\section*{Question}

I have a phosphorus donor electron in silicon, surrounded by arsenic donors at 10¹⁵ cm$^{-3}$. The arsenic spins are off resonance with the phosphorus spin, so I keep the Ising part of the dipolar coupling and treat the arsenic spins as frozen in random up or down states. I expected a sum of many random fields to give a Gaussian decay. Instead I am told that the free-induction signal, averaged over donor placements, is
\begin{equation}
L(t)=e^{-t/T_2^*},\qquad
\frac{1}{T_2^*}=\frac{4\pi^2}{9\sqrt3}\,\frac{\mu_0}{4\pi}\,\gamma_1\gamma_2\hbar\,n .
\end{equation}
Where do the plain exponential and the prefactor come from? I would like two derivations that do not lean on the same trick, and a list of what each one assumes.

\section*{Answer}

The coupling falls as $1/r^3$ in three dimensions, and this makes the distribution of frequency shifts a Lorentzian, whose Fourier transform is an exponential. The first derivation averages the signal over positions directly. The second evaluates no spatial integral of a cosine: it fixes the shape by scaling and superposition, and the width by counting close neighbours.

\subsection*{Setup and conventions}

Let $\mathbf S$ be the phosphorus electron spin and $\mathbf I_j$ the arsenic electron spins, all spin-1/2 and dimensionless. The gyromagnetic ratios $\gamma_1,\gamma_2$ are positive magnitudes in angular units. The vector from the phosphorus to arsenic donor $j$ has length $r_j$ and makes an angle $\theta_j$ with the static field along $z$. In the rotating frame of the phosphorus spin, the secular Ising Hamiltonian is
\begin{equation}
\frac{H}{\hbar}=\sum_j D\,\frac{1-3\cos^2\theta_j}{r_j^3}\,S_zI_{z,j},
\qquad D=\frac{\mu_0}{4\pi}\gamma_1\gamma_2\hbar .
\end{equation}
Each $I_{z,j}$ commutes with $H$, so it keeps its value $\sigma_j/2$ with $\sigma_j=\pm1$. The angular precession frequency of the phosphorus spin is then shifted by
\begin{equation}
\omega=\sum_j\sigma_jb_j,\qquad
b_j=\frac{D}{2}\,\frac{1-3\cos^2\theta_j}{r_j^3}.
\end{equation}
The factor 1/2 in $b_j$ is the size of the arsenic spin projection. The bath is unpolarised, so the signs are independent and equally likely. The normalised transverse signal is $L(t)=\langle e^{-i\omega t}\rangle=\langle\cos\omega t\rangle$, averaged over signs and positions.

\subsection*{Derivation 1: average the signal over positions}

Put $N$ arsenic spins independently and uniformly in a ball of volume $V$ centred on the phosphorus, with $N/V=n$. For fixed positions, the average over the signs gives
\begin{equation}
\prod_{j=1}^{N}\frac{e^{-ib_jt}+e^{ib_jt}}{2}=\prod_{j=1}^{N}\cos(b_jt).
\end{equation}
The positions are independent and identically distributed, so their average turns the product into a power:
\begin{equation}
L_N(t)=\left[1-\frac{1}{V}\int_V\bigl(1-\cos b(\mathbf r)t\bigr)\,d^3r\right]^N .
\end{equation}
At large $r$ the integrand falls as $r^{-6}$, and at small $r$ it lies between 0 and 2. The integral therefore has a finite limit as $V$ grows. With $N=nV\to\infty$,
\begin{equation}
L(t)=e^{-nJ(t)},\qquad J(t)=\int\bigl(1-\cos b(\mathbf r)t\bigr)\,d^3r .
\end{equation}

The integrand is non-negative, so the radial integral may be done first. Write $x=\cos\theta$ and $a=Dt\,|1-3x^2|/2$ for $t>0$. The substitutions $v=r^3$ and $u=a/v$ give
\begin{equation}
\int_0^\infty\!\left(1-\cos\frac{a}{r^3}\right)r^2\,dr
=\frac13\int_0^\infty\!\left(1-\cos\frac av\right)dv
=\frac a3\int_0^\infty\frac{1-\cos u}{u^2}\,du .
\end{equation}
In the last integral, integration by parts has boundary terms $-(1-\cos u)/u$ that vanish at both ends. What remains is the Dirichlet integral:
\begin{equation}
\int_0^\infty\frac{1-\cos u}{u^2}\,du=\int_0^\infty\frac{\sin u}{u}\,du=\frac{\pi}{2}.
\end{equation}
The radial integral is thus $\pi a/6$. It is linear in $a$, hence linear in $t$, and this is the origin of the plain exponential.

For the angular part, $1-3x^2$ changes sign at $|x|=1/\sqrt3$. An antiderivative of $1-3x^2$ is $x-x^3$, which equals $2/(3\sqrt3)$ at $x=1/\sqrt3$ and vanishes at 0 and 1. Therefore
\begin{equation}
\int_{-1}^{1}|1-3x^2|\,dx
=2\left(\frac{2}{3\sqrt3}+\frac{2}{3\sqrt3}\right)=\frac{8}{3\sqrt3}.
\end{equation}
Including the azimuthal factor $2\pi$,
\begin{equation}
J(t)=2\pi\cdot\frac{\pi}{6}\cdot\frac{Dt}{2}\cdot\frac{8}{3\sqrt3}
=\frac{4\pi^2}{9\sqrt3}\,Dt .
\end{equation}
Inserting this in $L=e^{-nJ}$ gives the stated result.

\subsection*{Derivation 2: scaling, superposition and the nearest spins}

Now let the arsenic positions form a Poisson process of density $n$ in infinite space: the number of spins in any region of volume $v$ is Poisson distributed with mean $nv$, and disjoint regions are independent. The sum for $\omega$ converges with probability one. A finite ball holds finitely many spins, and the expected sum of $b_j^2$ outside it is finite because $\int r^{-6}r^2\,dr$ converges at large $r$.

\textbf{Shape.} Write $\mathbf r_j=n^{-1/3}\mathbf q_j$. The points $\mathbf q_j$ have unit density, and every $b_j$ acquires a factor $n$. Thus $\omega$ is distributed as $n\Omega$, where the distribution of $\Omega$ does not depend on $n$, and
\begin{equation}
L(t)=f(nt),\qquad f(y)=\langle\cos\Omega y\rangle .
\end{equation}
Two independent Poisson baths of densities $n'$ and $n''$ together form one of density $n'+n''$. Their shifts add, so their signals multiply:
\begin{equation}
f\bigl((n'+n'')t\bigr)=f(n't)\,f(n''t).
\end{equation}
The function $f$ is real and continuous, with $f(0)=1$ and $|f|\le1$. Since $f(y)=[f(y/2^k)]^{2^k}$ and $f(y/2^k)$ is positive for large $k$, $f$ is positive everywhere. Its logarithm is continuous and additive, hence linear:
\begin{equation}
f(y)=e^{-\kappa y}\quad(y\ge0),\qquad L(t)=e^{-\Gamma t},\quad\Gamma=\kappa n,\quad\kappa\ge0 .
\end{equation}
For $\Gamma>0$, the inverse Fourier transform gives the distribution of shifts,
\begin{equation}
p(\omega)=\frac1\pi\int_0^\infty e^{-\Gamma t}\cos\omega t\,dt
=\frac{1}{\pi}\,\frac{\Gamma}{\Gamma^2+\omega^2}.
\end{equation}
Its two tails together carry the probability
\begin{equation}
P(|\omega|>w)=\frac2\pi\arctan\frac{\Gamma}{w},
\qquad \lim_{w\to\infty}w\,P(|\omega|>w)=\frac{2\Gamma}{\pi}.
\end{equation}

\textbf{Width.} The same limit follows from geometry. A spin has $|b|>w$ if $r^3<D|1-3x^2|/(2w)$. The integral of $1-3x^2$ over $-1<x<1$ is zero, so the equatorial belt, where it is positive, and the polar caps, where it is negative, enclose equal volumes. Twice the belt volume is
\begin{equation}
2\cdot2\pi\int_{-1/\sqrt3}^{1/\sqrt3}\frac{D(1-3x^2)}{6w}\,dx=\frac Cw,
\qquad C=\frac{8\pi D}{9\sqrt3}.
\end{equation}
The mean number of spins with $|b|>w$ is therefore $nC/w$. It remains to show that a large shift comes from one close spin.

Choose $0<\delta<1$ and $0<\varepsilon<1-\delta$. Call a spin strong if $|b|>\varepsilon w$ and weak otherwise. The number of strong spins is Poisson with mean $nC/(\varepsilon w)$, so
\begin{equation}
P(\text{two or more strong spins})\le\frac12\left(\frac{nC}{\varepsilon w}\right)^2 .
\end{equation}
The volume in which $|b|$ lies between $\beta$ and $\beta+d\beta$ is $C\,d\beta/\beta^2$. The summed shift $W$ of the weak spins has zero mean and variance
\begin{equation}
\langle W^2\rangle=n\int_0^{\varepsilon w}\beta^2\,\frac{C}{\beta^2}\,d\beta=nC\varepsilon w,
\end{equation}
and Chebyshev's inequality gives $P(|W|>\delta w)\le nC\varepsilon/(\delta^2w)$.

Outside these two events there is at most one strong spin and $|W|\le\delta w$. Then $|\omega|>w$ requires a spin with $|b|>(1-\delta)w$, and it is guaranteed by a spin with $|b|>(1+\delta)w$. Multiply the probabilities by $w$ and let $w\to\infty$. The two-spin term vanishes, and every limit point of $w\,P(|\omega|>w)$ lies between
\begin{equation}
\frac{nC}{1+\delta}-\frac{nC\varepsilon}{\delta^2}
\quad\text{and}\quad
\frac{nC}{1-\delta}+\frac{nC\varepsilon}{\delta^2}.
\end{equation}
Letting $\varepsilon\to0$ and then $\delta\to0$ gives the limit $nC$. This is positive, which excludes $\kappa=0$, since that value would mean $\omega=0$ with certainty. Equating the two expressions for the limit,
\begin{equation}
\frac{2\Gamma}{\pi}=nC
\quad\Longrightarrow\quad
\Gamma=\frac{\pi}{2}\,n\,\frac{8\pi D}{9\sqrt3}=\frac{4\pi^2}{9\sqrt3}\,Dn=\frac1{T_2^*}.
\end{equation}

This also answers the Gaussian puzzle. The variance of $\omega$ is $n\int b^2\,d^3r$, which diverges at small $r$, so the central limit theorem for finite variance does not apply. The mean number of spins with $|b|>\Gamma$ is $nC/\Gamma=2/\pi$ at every density.

\subsection*{Numbers for your donors}

Take an assumed $g$ factor of 2 for both donor electrons, so that $\gamma_1=\gamma_2=g\mu_B/\hbar$. For 10¹⁵ arsenic spins per cm$^3$ the model gives:
\begin{itemize}
\item a coupling scale $Dn$ of 326 s$^{-1}$;
\item a dephasing rate $1/T_2^*$ of 826 s$^{-1}$, that is, $T_2^*$ of 1.21 ms;
\item a full width at half maximum, $1/(\pi T_2^*)$ in ordinary frequency, of 263 Hz;
\item a signal $L$ of 0.662 after 0.5 ms.
\end{itemize}
Doubling $n$ halves $T_2^*$.

\subsection*{What each route assumes}

\textbf{Both routes} use these premises:
\begin{itemize}
\item Every arsenic donor counted in $n$ holds one electron, which acts as a spin-1/2 point dipole. Exchange and other sources of dephasing are left out.
\item The difference between the phosphorus and arsenic precession frequencies is large enough to drop the flip-flop terms, and the field is large enough to drop the other non-secular terms.
\item The arsenic spins do not flip during $t$, and their initial states are random, unpolarised and uncorrelated.
\item Positions are uncorrelated and uniform down to $r=0$, and $L$ is averaged over them. For one fixed arrangement the signal is $\prod_j\cos(b_jt)$.
\end{itemize}

\textbf{Derivation 1} starts from a fixed number of independent spins in a ball and takes the limit of large volume. It needs the integral of $1-\cos bt$ to converge, but the coupling need not be a pure power law. For example, exclude arsenic donors from a sphere of radius $r_0$ around the phosphorus. The formula $L=e^{-nJ}$ survives with the integral restricted to $r>r_0$, and expanding the cosine for short times gives
\begin{equation}
-\ln L(t)=\frac{nt^2}{2}\int_{r>r_0}b^2\,d^3r+O(t^4)
=\frac{2\pi nD^2t^2}{15\,r_0^3}+O(t^4).
\end{equation}
The initial decay is then quadratic in $t$, so the linear law at the shortest times rests on the premise that donors may sit arbitrarily close.

The scaled time $Dt/r_0^3$ runs along the horizontal axis of the plot, and the vertical axis shows $-\ln L$ divided by $nr_0^3$, so that the curves hold for any density and exclusion radius. The full result follows the quadratic law at short times and approaches the linear law at long times. The two limiting laws cross at $Dt/r_0^3$ = 6.05, and the full result lies below both there.

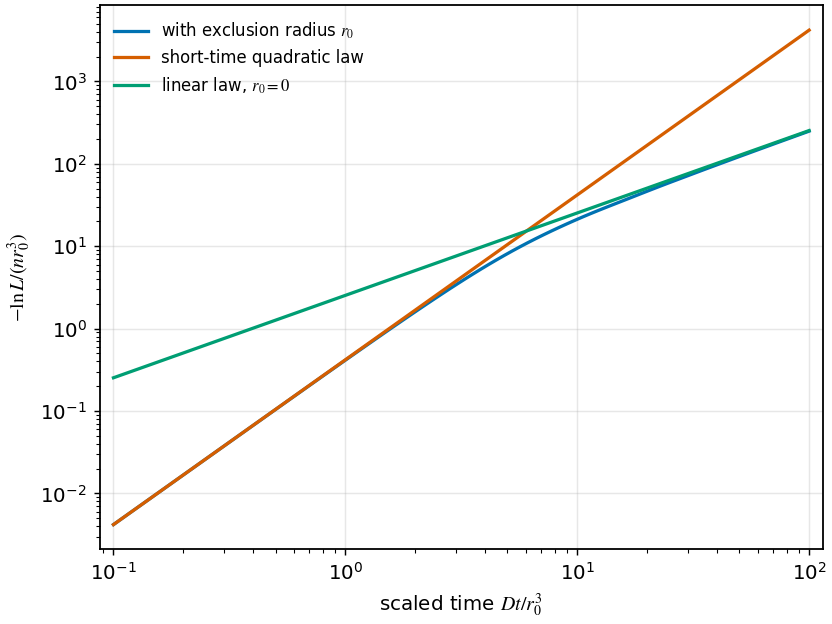

\textbf{Derivation 2} starts from a Poisson process in infinite space. It needs the coupling to scale as the inverse of volume, which $1/r^3$ does in three dimensions. An exclusion radius introduces a second length and breaks the step $L(t)=f(nt)$. In return, this route needs no integral over an oscillating function of position: the rate follows from the volume in which a single spin produces a given shift.